Dear colleague,

The first calculation below, of the time a liquid gallium source needs to saturate with arsenic, is **wrong**: it puts every arriving arsenic atom into the melt. I shall carry it as far as a weighing that refutes it, and then repair it.

## The source

Your boat holds 50 g of pure gallium at 1073 K. From time $t=0$ it is fed with AsCl₃ in hydrogen at a constant molar rate $F$. Both calculations rest on three premises.

- The melt is well mixed. Its composition is the arsenic atom fraction $x=n_\mathrm{As}/(n_\mathrm{Ga}+n_\mathrm{As})$, where each $n$ counts moles of atoms in the melt.
- A constant fraction $e$ of the incoming chlorine, with $0<e\le 1$, leaves as GaCl, and the rest leaves as HCl. Gallium leaves the boat in no other form.
- A GaAs crust begins to form as soon as $x$ reaches the solubility $x_s$, with $0<x_s<1$. Until then the boat holds no solid.

I assume a feed $F$ of 2 × 10⁻⁶ mol/s and, for this temperature, $e$ = 0.9 and $x_s$ = 0.02. The results therefore belong to a model source. The atomic masses, 69.723 amu for Ga and 74.922 amu for As, fix the molar masses $M_\mathrm{Ga}$ and $M_\mathrm{As}$. The initial charge is then $N_0$ = 0.717 mol of gallium.

## The wrong attempt

Write the overall change per mole of feed as

$$\mathrm{AsCl_3}+3e\,\mathrm{Ga}+\tfrac32(1-e)\,\mathrm{H_2}\rightarrow \mathrm{As(dissolved)}+3e\,\mathrm{GaCl}+3(1-e)\,\mathrm{HCl}.\tag{1}$$

Each mole of feed removes $3e$ moles of gallium, so

$$n_\mathrm{Ga}=N_0-3eFt.\tag{2}$$

Each mole of feed also brings one mole of arsenic, so

$$n_\mathrm{As}=Ft\qquad\text{(wrong)}.\tag{3}$$

Setting $x=x_s$ gives $Ft=x_s(N_0-3eFt+Ft)$. Its solution is the wrong crusting time

$$t_w=\frac{x_sN_0}{F\,[1-x_s+3ex_s]}\qquad\text{(wrong)},\tag{4}$$

which is 116 min for our source.

## The symptom

A crust that comes late would not by itself convict this attempt, because a larger $x_s$ also lengthens (4). The mass of the melt is a sharper test, since the solubility does not enter it before crusting. Let $\Delta m$ be the mass lost, counted positive when the boat gets lighter. Equations (2) and (3) predict

$$\Delta m=Ft\,(3eM_\mathrm{Ga}-M_\mathrm{As})\qquad\text{(wrong)}.\tag{5}$$

Suppose you stop the feed at $t_1$ = 60 min, before the predicted crust, and weigh the boat. Equation (5) promises a loss of 0.816 g. Take instead, as a made-up reading for our model source, a boat with no crust and a loss of 1.14 g.

You might try to absorb the difference in the chlorine fraction. Solving (5) for it gives the apparent value

$$e_\mathrm{app}=\frac{\Delta m/(Ft_1)+M_\mathrm{As}}{3M_\mathrm{Ga}},\tag{6}$$

and the reading makes this 1.12. **The apparent fraction exceeds one:** the GaCl would have to carry away more chlorine than you supplied. Even with every chlorine atom removing a gallium atom, a melt that kept all the arsenic could lose no more than 0.967 g in this time. Since the boat has no crust at the weighing, no admissible $e$ and no choice of $x_s$ rescues the attempt.

## The faulty line

The fault is in (3), which was read off the arsenic term of (1). Reaction (1) balances in every element, so counting its atoms cannot reveal the slip. What it omits is a product. Reduction of the feed and dissolution of the arsenic are separate steps,

$$\mathrm{AsCl_3}+\tfrac32\,\mathrm{H_2}\rightarrow\tfrac14\,\mathrm{As_4}+3\,\mathrm{HCl},\qquad \tfrac14\,\mathrm{As_4}\rightarrow\mathrm{As(dissolved)},$$

and As₄ that the gas carries past the boat takes part in the first without completing the second. Equation (3) equates the arsenic delivered with the arsenic dissolved. The gallium balance (2) does not use that equality and stands.

## The mended derivation

Let $\eta$, with $0<\eta\le1$, be the net fraction of the arriving arsenic atoms that stays in the melt. I take it to be constant and let the remainder leave as As₄. The overall change becomes

$$\mathrm{AsCl_3}+3e\,\mathrm{Ga}+\tfrac32(1-e)\,\mathrm{H_2}\rightarrow \eta\,\mathrm{As(dissolved)}+\tfrac{1-\eta}{4}\,\mathrm{As_4}+3e\,\mathrm{GaCl}+3(1-e)\,\mathrm{HCl}.$$

Now $n_\mathrm{As}=\eta Ft$, and together with (2) this gives

$$x(t)=\frac{\eta Ft}{N_0+(\eta-3e)Ft},\qquad \frac{dx}{dt}=\frac{\eta FN_0}{[N_0+(\eta-3e)Ft]^2}>0.\tag{7}$$

The composition rises steadily, so it reaches $x_s$ once. The condition $x=x_s$ rearranges to $Ft\,[\eta(1-x_s)+3ex_s]=x_sN_0$, and the saturation time is

$$\boxed{t_s=\frac{x_sN_0}{F\,[\eta(1-x_s)+3ex_s]}}\tag{8}$$

The first term in the bracket describes enrichment by arsenic uptake, and the second describes enrichment by gallium removal. At $\eta=1$ we recover (4), which is thus the special case of complete uptake. The gallium left at $t_s$ is $N_0\,\eta(1-x_s)/[\eta(1-x_s)+3ex_s]$. This is positive, so the crust appears before the gallium runs out.

The mended mass loss, for $t\le t_s$, is

$$\Delta m=Ft\,(3eM_\mathrm{Ga}-\eta M_\mathrm{As}).\tag{9}$$

Inserting it in (6) explains the symptom:

$$e_\mathrm{app}=e+(1-\eta)\frac{M_\mathrm{As}}{3M_\mathrm{Ga}}.$$

The wrong attempt books escaped arsenic as extra gallium removed. The apparent fraction exceeds one when $1-\eta>3(1-e)M_\mathrm{Ga}/M_\mathrm{As}$, which here means an escape of more than 28 percent. A smaller escape would hide behind an inflated but admissible $e$.

Solving (9) for the uptake gives

$$\eta=\frac{3eM_\mathrm{Ga}-\Delta m/(Ft_1)}{M_\mathrm{As}}.\tag{10}$$

With the assumed $e$, the reading yields $\eta$ = 0.399. This value depends on that assumption, because one weighing fixes a single combination of $e$ and $\eta$. Since (10) increases with $e$ and $e\le1$, the reading implies $\eta\le$ 0.679 whatever the chlorine fraction.

## The size of the error

Dividing (8) by (4) removes the charge and the feed rate:

$$\frac{t_s}{t_w}=\frac{1-x_s+3ex_s}{\eta(1-x_s)+3ex_s}.\tag{11}$$

For our source the ratio is 2.32, so the wrong time falls short of the mended one by 153 min, or 57 percent. The table gives each calculation's account at its own crusting time.

| Quantity | Complete uptake (wrong) | Mended |
|---|---|---|
| Time to crust (min) | 116 | 268 |
| AsCl₃ fed (mol) | 0.0139 | 0.0322 |
| Gallium removed (g) | 2.61 | 6.06 |
| Arsenic dissolved (g) | 1.04 | 0.964 |
| Arsenic lost as As₄ (g) | 0 | 1.45 |
| Mass lost by the boat (g) | 1.57 | 5.10 |

The gallium removed is underestimated by the same factor as the time. The mended melt holds less arsenic at saturation because less gallium remains to dissolve it.

Dividing $t_w$ by $\eta$ would overcorrect, since

$$\frac{t_s}{t_w}-\frac1\eta=-\frac{3ex_s(1-\eta)}{\eta\,[\eta(1-x_s)+3ex_s]}$$

is negative for $\eta<1$. That shortcut gives 289 min; it slows the removal of gallium along with the uptake of arsenic, although (2) contains no $\eta$.

The plot below shows the mended time (8), the shortcut $t_w/\eta$ and the wrong time (4) against the uptake $\eta$, for our charge and feed with $e$ = 0.9 and $x_s$ = 0.02. The three agree only at $\eta=1$; as the uptake falls, $t_s$ climbs ever further above $t_w$ but stays below the shortcut. The vertical line marks the uptake inferred from the weighing, $\eta$ = 0.399, where $t_s$ is 268 min.

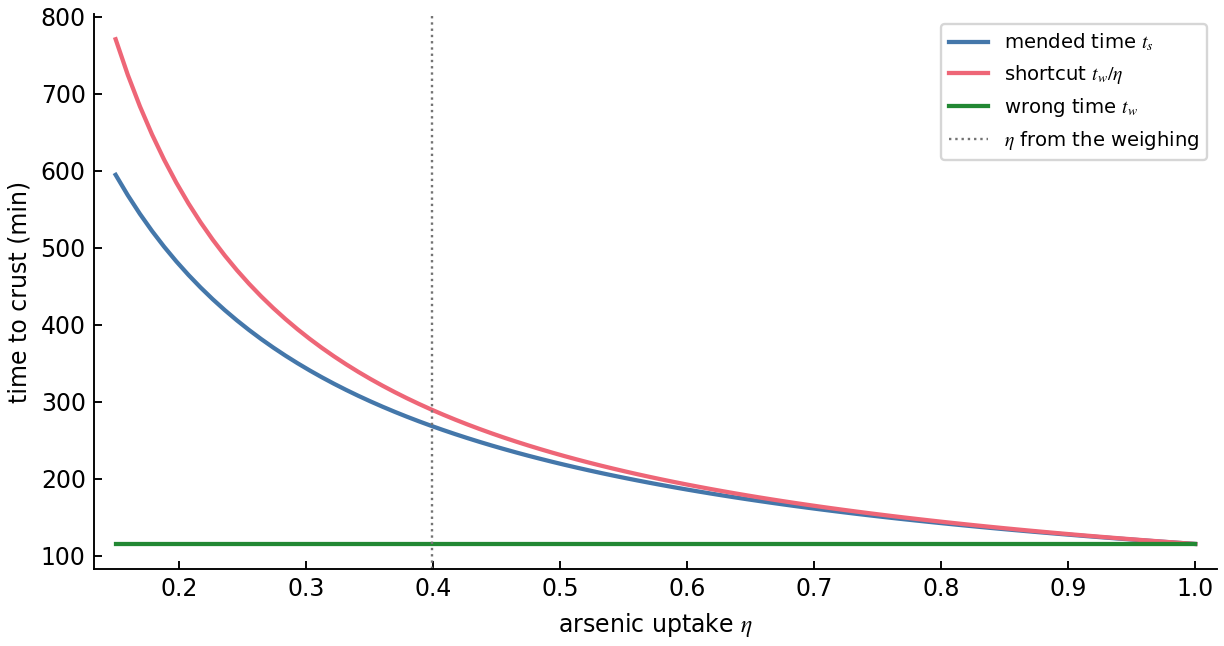

If you took the source to be saturated at $t_w$, its composition by (7) would be

$$x(t_w)=\frac{\eta x_s}{1-(1-\eta)x_s},$$

which is 40 percent of the solubility.

Finally, you can drop the premise of constant uptake. Integrating $dn_\mathrm{As}/dt=\eta(t)F$ gives $n_\mathrm{As}=\bar\eta Ft$, where $\bar\eta$ is the mean of $\eta$ from $0$ to $t$. Equation (8) then holds as an implicit equation, with the mean taken up to $t_s$, while (10) gives the mean up to the earlier time $t_1$. If the uptake falls as the melt fills, the mean over the longer interval is the smaller one. For the same $e$ and the same reading, 268 min is then a lower bound on the time you must wait for the crust.